# Why should a 14-electron HAAH molecule twist, and what fixes its cis and trans barriers?

**Question**

Take a chain H–A–A–H with 14 valence electrons, where the two heavy atoms may differ, as in HSOH. If I think of two polar bonds to hydrogen repelling each other, I get a planar trans molecule. If I think of two p lone pairs avoiding each other, I get a dihedral angle of $\pi/2$. How does molecular orbital theory combine these two arguments, and where does donation from a lone pair into a $\sigma^*$ orbital come in? I would like to see the torsional potential derived, with the equilibrium angle and both barriers, and then worked through for a model of HSOH.

**Answer**

Your two arguments give different powers of $\cos\phi$, where $\phi$ is the dihedral angle. The orbital interactions give a term in $\cos^2\phi$, the bond dipoles give a term in $\cos\phi$, and completing the square gives the angle and both barriers. The eight problems below build this up in order.

## Problem 1. The orbitals and their couplings

Call the heavy atoms A and B, each with six valence electrons, and adopt these premises.

1. The $z$ axis runs from A to B, which are a distance $L$ apart. All bond lengths are fixed and both bond angles are right angles. The A–H bond points along $(1,0,0)$ and the B–H bond along $(\cos\phi,\sin\phi,0)$. Thus $\phi=0$ is cis and $\phi=\pi$ is trans.
2. The basis has one s and three p functions on each heavy atom and one s function on each hydrogen. It is orthonormal within each of the fragments AH and BH.
3. The orbital energy is the sum, over the electrons, of the eigenvalues $E$ of a one-electron problem $\det(\mathbf H-E\,\mathbf S)=0$, with Hamiltonian matrix $\mathbf H$ and overlap matrix $\mathbf S$.
4. The hydrogen functions have no matrix elements with the other fragment. The coupling between the heavy atoms is axially symmetric: two parallel p functions perpendicular to the axis have overlap $S_\pi>0$ and Hamiltonian element $\beta_\pi<0$.
5. The heavy-atom s functions hold lone pairs and the two $p_z$ functions form the A–B bond. These four functions are not coupled to the other six.

*Place the 14 electrons, and find how the matrix elements between the fragments depend on $\phi$.*

**Solution.** The two s lone pairs and the A–B bond take six electrons, and the A–B antibond is empty. By premise 5 their energy does not depend on $\phi$. Eight electrons remain for six orbitals, three on each fragment.

On each fragment let $q$ be the p function that points at the hydrogen, $h$ the hydrogen function, and $n$ the p function perpendicular to both $q$ and the axis. The function $n$ is odd under reflection in the plane that contains the axis and that hydrogen, while $q$ and $h$ are even. So $n$ is a lone pair of the fragment, and $q$ and $h$ mix into a bond and an antibond:

$$\sigma=\sqrt{w}\,q+\sqrt{1-w}\,h,\qquad \sigma^*=\sqrt{1-w}\,q-\sqrt{w}\,h .$$

Here $w$, with $0<w<1$, is the weight of the heavy atom in the bond. Write $\alpha_i$ for the energy of fragment orbital $i$. We take $\alpha_\sigma<\alpha_n$ on each fragment, and both $\sigma^*$ levels above both lone pairs. The eight electrons then fill $n_A$, $n_B$, $\sigma_A$ and $\sigma_B$.

A p function resolves into components like a vector. The directions in the $xy$ plane are $(1,0)$ for $q_A$, $(0,1)$ for $n_A$, $(\cos\phi,\sin\phi)$ for $q_B$ and $(-\sin\phi,\cos\phi)$ for $n_B$. By axial symmetry, perpendicular components on the two atoms do not overlap, so each overlap is $S_\pi$ times a scalar product of directions:

$$\langle n_A|n_B\rangle=\langle q_A|q_B\rangle=S_\pi\cos\phi,$$

$$\langle n_A|q_B\rangle=-\langle q_A|n_B\rangle=S_\pi\sin\phi .$$

The Hamiltonian elements follow with $\beta_\pi$ in place of $S_\pi$. Let $k_i$ be the heavy-atom p weight of orbital $i$, which is $1$ for $n$, $w$ for $\sigma$ and $1-w$ for $\sigma^*$. For $i$ on A and $j$ on B,

$$S_{ij}=\sqrt{k_ik_j}\,S_\pi f_{ij},\qquad H_{ij}=\sqrt{k_ik_j}\,\beta_\pi f_{ij}. \tag{1}$$

The factor $f_{ij}$ is $\cos\phi$ between the two lone pairs, and also between any two of the bond and antibond orbitals. It is $\pm\sin\phi$ between a lone pair and a bond or antibond.

## Problem 2. The energy of one pair of orbitals

*Treat the elements (1) as small, and keep the energy through second order in them. Show that it is a sum over pairs of orbitals, and find the contribution of a filled–filled pair and of a filled–empty pair.*

**Solution.** Write the perturbed orbital as orbital $i$ plus small amounts $a_j$ of the orbitals $j$ on the other fragment. To first order, row $j$ of the secular equations reads

$$(H_{ij}-\alpha_iS_{ij})+a_j(\alpha_j-\alpha_i)=0 .$$

Row $i$ gives $E-\alpha_i=\sum_j a_j(H_{ij}-\alpha_iS_{ij})$ through second order. Eliminating $a_j$,

$$E-\alpha_i=\sum_j\frac{(H_{ij}-\alpha_iS_{ij})^2}{\alpha_i-\alpha_j}. \tag{2}$$

Each filled level holds two electrons, so the change of the total energy is twice the sum of (2) over the filled levels. This is a sum over pairs $(i,j)$.

If both orbitals are filled, the pair appears twice, once from each level, and the denominator cancels:

$$\Delta E_{ij}=2\,\frac{(H_{ij}-\alpha_iS_{ij})^2-(H_{ij}-\alpha_jS_{ij})^2}{\alpha_i-\alpha_j}=2S_{ij}\left[(\alpha_i+\alpha_j)S_{ij}-2H_{ij}\right]. \tag{3}$$

The sum of the filled levels is a smooth function of the matrix elements as long as a gap separates them from the empty levels. Equation (3) therefore holds by continuity for $\alpha_i=\alpha_j$, which covers two identical fragments.

If $i$ is filled and $j$ is empty, the pair appears once:

$$\Delta E_{ij}=-\frac{2(H_{ij}-\alpha_iS_{ij})^2}{\alpha_j-\alpha_i}. \tag{4}$$

A pair of empty orbitals contributes nothing.

Now define, for each filled orbital,

$$t_i=\alpha_iS_\pi-\beta_\pi .$$

A shift $C$ of the energy zero adds $C$ to $\alpha_i$ and $CS_\pi$ to $\beta_\pi$, so it leaves $t_i$ unchanged. We take $t_i>0$ for all four filled orbitals as a further premise. Inserting (1) into (3) and (4) gives

$$\text{filled–filled:}\quad \Delta E_{ij}=+k_ik_j\,f_{ij}^2\;r(i,j),\qquad r(i,j)=2S_\pi(t_i+t_j), \tag{5}$$

$$\text{filled–empty:}\quad \Delta E_{ij}=-k_ik_j\,f_{ij}^2\;g(i,j),\qquad g(i,j)=\frac{2t_i^2}{\alpha_j-\alpha_i}. \tag{6}$$

Both $r$ and $g$ are positive. Two filled orbitals repel, and donation from a filled orbital into an empty one lowers the energy. In both cases the angle enters as the square of the factor $f_{ij}$.

## Problem 3. The twofold term

*Add up all the pairs. Show that the orbital energy varies as $-W\sin^2\phi$, and prove that $W>0$.*

**Solution.** Three orbitals on each fragment make nine pairs, of which $\sigma_A^*$ with $\sigma_B^*$ is empty. The other eight fall into five groups.

The two lone pairs have overlap $S_\pi\cos\phi$, and their repulsion is $R_{nn}\cos^2\phi$, with

$$R_{nn}=r(n_A,n_B).$$

The two bonds repel with energy $R_{\sigma\sigma}\cos^2\phi$, where

$$R_{\sigma\sigma}=w_Aw_B\,r(\sigma_A,\sigma_B).$$

Each lone pair repels the bond on the other fragment. Together these give $R_{n\sigma}\sin^2\phi$, where

$$R_{n\sigma}=w_B\,r(n_A,\sigma_B)+w_A\,r(n_B,\sigma_A).$$

Each lone pair donates into the antibond on the other fragment. Together these give $-D_n\sin^2\phi$, where

$$D_n=(1-w_B)\,g(n_A,\sigma_B^*)+(1-w_A)\,g(n_B,\sigma_A^*).$$

Each bond donates into the opposite antibond. Together these give $-D_\sigma\cos^2\phi$, where

$$D_\sigma=w_A(1-w_B)\,g(\sigma_A,\sigma_B^*)+w_B(1-w_A)\,g(\sigma_B,\sigma_A^*).$$

The total second-order energy is

$$\Delta E(\phi)=(R_{nn}+R_{\sigma\sigma}-D_\sigma)\cos^2\phi+(R_{n\sigma}-D_n)\sin^2\phi .$$

With $\cos^2\phi=1-\sin^2\phi$ this becomes

$$\Delta E(\phi)-\Delta E(0)=-W\sin^2\phi=-\frac W2\,(1-\cos2\phi), \tag{7}$$

$$W=W_{\rm rep}+W_{\rm don},\qquad W_{\rm rep}=R_{nn}+R_{\sigma\sigma}-R_{n\sigma},\qquad W_{\rm don}=D_n-D_\sigma . \tag{8}$$

Lone-pair repulsion, which goes as $+\cos^2\phi$, and lone-pair donation, which goes as $-\sin^2\phi$, thus have the same shape up to a constant. They add in $W$, and the shape of the torsional curve cannot separate them.

For the sign, insert (5) into $W_{\rm rep}$ and collect the terms of each fragment:

$$W_{\rm rep}=2S_\pi\left[(1-w_B)(t_{n_A}-w_At_{\sigma_A})+(1-w_A)(t_{n_B}-w_Bt_{\sigma_B})\right]. \tag{9}$$

Since $\alpha_\sigma<\alpha_n$ and $S_\pi>0$, we have $t_n>t_\sigma>0$ on each fragment. With $0<w<1$, both terms in (9) are positive.

Next compare each term of $D_\sigma$ with the term of $D_n$ that has the same acceptor. The term of $D_\sigma$ has a smaller $t^2$, a larger energy denominator and an extra factor $w<1$. Hence $W_{\rm don}>0$ as well, and $W>0$. The orbital energy by itself is lowest at $\phi=\pm\pi/2$.

Every term of (9), of $D_n$ and of $D_\sigma$ carries a factor $1-w_A$ or $1-w_B$, so $W$ vanishes as both weights tend to 1. In that limit each heavy atom has two full p orbitals perpendicular to the axis, which form an axially symmetric shell. The twofold term arises because the p function used for the bond to hydrogen is partly empty while the lone pair is full.

## Problem 4. The onefold term

*Show that the orbital energy of Problem 3 is the same for cis and trans. Then add a classical electrostatic energy: represent the polarity of the two bonds to hydrogen by point dipoles $\mu_A$ and $\mu_B$, placed at the heavy nuclei and directed along those bonds. Count a dipole as positive when it points toward hydrogen.*

**Solution.** At $\phi=0$ and $\phi=\pi$ the sine couplings vanish, and the cosine couplings of one geometry are minus those of the other. Reversing the signs of the three orbitals on B turns one secular problem into the other. The two geometries therefore have the same eigenvalues, to all orders in the coupling.

The energy of two point dipoles separated by $L$ along the unit vector $\hat{\mathbf z}$ is, in SI units,

$$U=\frac{\boldsymbol\mu_A\cdot\boldsymbol\mu_B-3(\boldsymbol\mu_A\cdot\hat{\mathbf z})(\boldsymbol\mu_B\cdot\hat{\mathbf z})}{4\pi\epsilon_0L^3}. \tag{10}$$

Both dipoles are perpendicular to the axis, so $U=\mu_A\mu_B\cos\phi/(4\pi\epsilon_0L^3)$. Measured from its trans value this is

$$U(\phi)-U(\pi)=\frac{V_1}{2}(1+\cos\phi),\qquad V_1=\frac{\mu_A\mu_B}{2\pi\epsilon_0L^3}. \tag{11}$$

For two bonds of the same polarity $V_1>0$, and this term favours trans. Adding (7) and (11) gives the torsional potential, with its zero at the trans geometry:

$$\boxed{V(\phi)=\frac{V_1}{2}(1+\cos\phi)-\frac W2(1-\cos2\phi)} \tag{12}$$

## Problem 5. Other bond angles

*Let the angles H–A–B and A–B–H have any fixed values $\theta_A$ and $\theta_B$. Let the in-plane orbitals of each fragment, including its second lone pair, contain any mixture of s and p functions. Keep premise 4, an axially symmetric A–B bond and antibond, and the second-order treatment. Show that the form (12) survives.*

**Solution.** The couplings of the A–B bond and antibond to a fragment do not change when that fragment turns about the axis, so they contribute a constant.

The heavy-atom part of any in-plane orbital is an axial part, made of s and $p_z$, plus a multiple of $q$. The axial parts of the two atoms couple to each other independently of $\phi$, and they do not couple to $q$ or $n$ across the bond. Between two in-plane orbitals, $S_{ij}$ and $H_{ij}$ therefore each have the form $a+b\cos\phi$. The orbital $n$ remains a pure p function by its reflection symmetry. It couples to the other $n$ as $\cos\phi$ and to the in-plane orbitals as $\sin\phi$.

Equations (3) and (4) are homogeneous quadratics in $S_{ij}$ and $H_{ij}$. Since $\sin^2\phi=1-\cos^2\phi$, every pair energy is a polynomial of degree at most two in $\cos\phi$.

The dipoles now point along $(\sin\theta_A,0,\cos\theta_A)$ and $(\sin\theta_B\cos\phi,\sin\theta_B\sin\phi,-\cos\theta_B)$. Equation (10) gives

$$U=\frac{\mu_A\mu_B}{4\pi\epsilon_0L^3}\left(\sin\theta_A\sin\theta_B\cos\phi+2\cos\theta_A\cos\theta_B\right),$$

which is linear in $\cos\phi$.

The total is thus a constant plus a term in $\cos\phi$ plus a term in $\cos^2\phi$. This is (12), with $V_1/2$ the coefficient of $\cos\phi$ and $W$ the coefficient of $\cos^2\phi$. The cross terms from the products of $a+b\cos\phi$ now add an orbital part to $V_1$. The expressions (8) and (11) for the coefficients, and the proof that $W>0$, belong to the right-angle model. The next two problems use just the form (12) with $W>0$, and allow either sign of $V_1$.

## Problem 6. The equilibrium angle and the two barriers

*Find the minima of (12), the condition for a skew molecule, and the heights of the trans and cis barriers.*

**Solution.** Define

$$x=\frac{V_1}{4W}.$$

Using $1-\cos2\phi=2(1-\cos^2\phi)$, we have $V=W(\cos^2\phi+2x\cos\phi+2x-1)$. Completing the square,

$$V(\phi)=W\left[(\cos\phi+x)^2-(1-x)^2\right]. \tag{13}$$

For $|x|<1$ the square can vanish, and the minima lie at $\phi=\pm\phi_e$, where

$$\boxed{\cos\phi_e=-x=-\frac{V_1}{4W}},\qquad V(\phi_e)=-W(1-x)^2 . \tag{14}$$

Reflection in the $xz$ plane takes $\phi$ to $-\phi$, so the two skew minima are mirror images. For $0<x<1$ the angle $\phi_e$ lies between $\pi/2$ and $\pi$: the onefold term opens the dihedral angle from a right angle toward trans.

The derivative $V'=-2W(\cos\phi+x)\sin\phi$ also vanishes at the two planar geometries. The second derivative is

$$V''=2W\sin^2\phi-2W(\cos\phi+x)\cos\phi ,$$

which equals $-2W(1+x)$ at cis and $-2W(1-x)$ at trans. Both values are negative for $|x|<1$, so both planar forms are maxima along the torsion. One path between the mirror images crosses trans and the other crosses cis.

Measure each barrier from the bottom of the well. By (13), $V(\phi)-V(\phi_e)=W(\cos\phi+x)^2$. Setting $\cos\phi=-1$ and $\cos\phi=+1$ gives

$$\boxed{\Delta_{\rm trans}=W(1-x)^2,\qquad \Delta_{\rm cis}=W(1+x)^2} \tag{15}$$

Their difference is $\Delta_{\rm cis}-\Delta_{\rm trans}=4Wx=V_1$.

As $x$ rises to 1, the two minima move to $\phi=\pi$ and the trans barrier shrinks to zero. For $x\ge1$, (13) increases with $\cos\phi$ over its whole range. The molecule is then planar trans, with a single barrier $V_1$ at cis. For $x\le-1$ the same argument gives a planar cis minimum. The condition for a skew molecule is therefore

$$|V_1|<4W .$$

Your two arguments are the cases $x\ge1$ and $x=0$ of the same potential.

## Problem 7. What the two barriers determine

*For $|x|<1$, express $W$, the equilibrium angle and the curvature of the well through the two barriers. Find the harmonic torsional frequency when the heavy atoms are held on a fixed axis and the bond angles are right angles.*

**Solution.** The square roots of (15) are $\sqrt W(1-x)$ and $\sqrt W(1+x)$. Their sum and difference give

$$W=\frac14\left(\sqrt{\Delta_{\rm cis}}+\sqrt{\Delta_{\rm trans}}\right)^2,\qquad \cos\phi_e=-\frac{\sqrt{\Delta_{\rm cis}}-\sqrt{\Delta_{\rm trans}}}{\sqrt{\Delta_{\rm cis}}+\sqrt{\Delta_{\rm trans}}} . \tag{16}$$

The potential has two parameters, so the two barriers fix the angle. The minimum is displaced from a right angle toward the lower barrier.

At the minimum the second term of $V''$ vanishes, and the curvature is

$$\kappa=V''(\phi_e)=2W(1-x^2)=2\sqrt{\Delta_{\rm cis}\Delta_{\rm trans}} . \tag{17}$$

Let the bonds to hydrogen have lengths $\ell_A$ and $\ell_B$. The hydrogens, of mass $m_{\rm H}$, then have moments of inertia $I_A=m_{\rm H}\ell_A^2$ and $I_B=m_{\rm H}\ell_B^2$ about the axis. At zero total angular momentum their angular velocities are $-I_B\dot\phi/(I_A+I_B)$ and $I_A\dot\phi/(I_A+I_B)$. The kinetic energy is then $\tfrac12I\dot\phi^2$, and small oscillations have angular frequency $\omega$, with

$$I=\frac{I_AI_B}{I_A+I_B},\qquad \omega=\sqrt{\frac{\kappa}{I}} . \tag{18}$$

## Problem 8. A model of HSOH

Sulfur and oxygen bring six valence electrons each and the hydrogens one each, so HSOH has 14. Take A = S and B = O in the right-angle model of Problems 1 to 4. All the values in the following table are assumed, round parameters, and the results are those of this model rather than measured properties of the molecule.

| Assumed parameter | S–H fragment | O–H fragment |
|---|---|---|
| Lone-pair level $\alpha_n$ (eV) | −11 | −13 |
| Bond level $\alpha_\sigma$ (eV) | −15 | −17 |
| Antibond level $\alpha_{\sigma^*}$ (eV) | −1 | 1 |
| Heavy-atom weight $w$ | 0.5 | 0.6 |
| Bond dipole $\mu$ (debye) | 0.3 | 1.5 |
| Bond length $\ell$ (Å) | 1.3 | 1.0 |

For the S–O bond assume $L$ = 1.7 Å, $S_\pi$ = 0.1 and $\beta_\pi$ = −2 eV. The hydrogen mass is 1.008 amu.

*Find the dihedral angle, both barriers and the harmonic torsional wavenumber. Decide whether the model would stay skew without donation into the antibonds.*

**Solution.** First form $t_i=\alpha_iS_\pi-\beta_\pi$. On sulfur, $t_n$ = 0.90 eV and $t_\sigma$ = 0.50 eV. On oxygen, $t_n$ = 0.70 eV and $t_\sigma$ = 0.30 eV. All four are positive, so the premise of Problem 2 is met.

The five groups of Problem 3 are then:

| Interaction | Contribution to the energy | Coefficient (meV) |
|---|---|---|
| Lone pair with lone pair | $+R_{nn}\cos^2\phi$ | 320 |
| Bond with bond | $+R_{\sigma\sigma}\cos^2\phi$ | 48 |
| Lone pairs with bonds | $+R_{n\sigma}\sin^2\phi$ | 264 |
| Lone pairs into antibonds | $-D_n\sin^2\phi$ | 94.8 |
| Bonds into antibonds | $-D_\sigma\cos^2\phi$ | 9.62 |

The two donations in $D_n$ are unequal because the fragments differ. The sulfur lone pair donating into $\sigma^*$(O–H) gives 54 meV, and the oxygen lone pair donating into $\sigma^*$(S–H) gives 40.8 meV. Both vary as $\sin^2\phi$, so the unequal fragments leave the form of the potential unchanged.

Equation (8) gives $W_{\rm rep}$ = 104 meV and $W_{\rm don}$ = 85.2 meV, so that $W$ = 189 meV. Solving the six-orbital secular equation numerically, without the expansion, puts the orbital energy at $\phi=0$ higher than that at $\phi=\pi/2$ by 193 meV. This agrees with the second-order $W$ to within five per cent.

The dipoles give $V_1$ = 114 meV from (11), and so $x$ = 0.151. This lies between 0 and 1, and the model is skew. The product of the two dipoles would have to grow by a factor of 6.6 to make it planar trans.

Without donation, $W$ is replaced by $W_{\rm rep}$ and $x$ rises to 0.275. This is still below 1, so the repulsion of the filled orbitals is enough to twist the model, to an angle of 106.0°. Donation deepens the wells and pulls the angle back toward a right angle.

The torsional potential (12), measured from trans, is plotted against $\phi$ for $V_1$ = 114 meV and $W$ = 189 meV, together with its two terms and the curve without donation. The orbital term alone has its minima at $\pm\pi/2$ and equal barriers, and the dipole term raises cis above trans by $V_1$ and moves the minima out to ±98.7°. Without donation the cis and trans energies stay where they are, but the wells lie only 54.7 meV below trans instead of 136 meV.

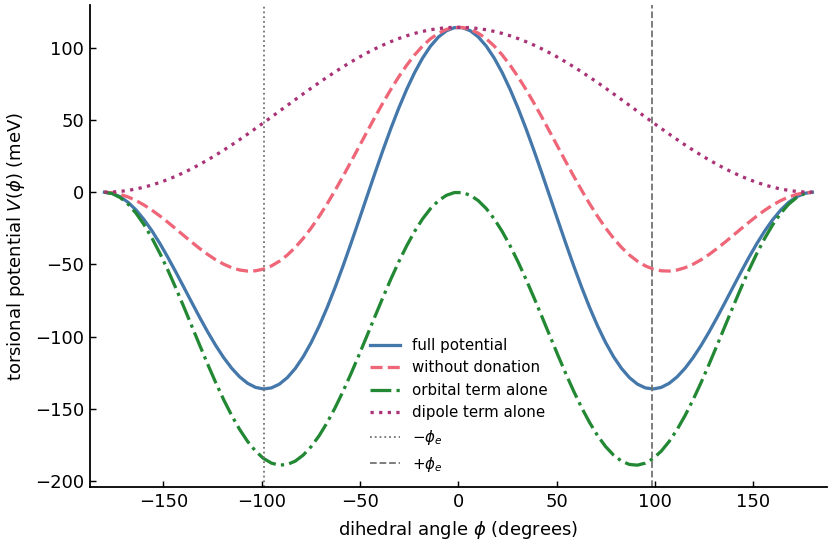

With all terms included, (17) gives $\kappa$ = 370 meV per square radian, and (18) gives $I$ = 0.633 amu Å². The harmonic zero-point energy $\hbar\omega/2$ is 24.7 meV, which lies below both barriers. Equations (14), (15) and (18) give the results for the HSOH model, where a wavenumber is an energy divided by Planck's constant and the speed of light:

| Quantity | Value in the model |
|---|---|
| Dihedral angles of the two mirror-image minima | ±98.7° |
| Trans barrier $W(1-x)^2$ | 136 meV, or 1100 cm⁻¹ |
| Cis barrier $W(1+x)^2$ | 251 meV, or 2022 cm⁻¹ |
| Harmonic torsional wavenumber | 398 cm⁻¹ |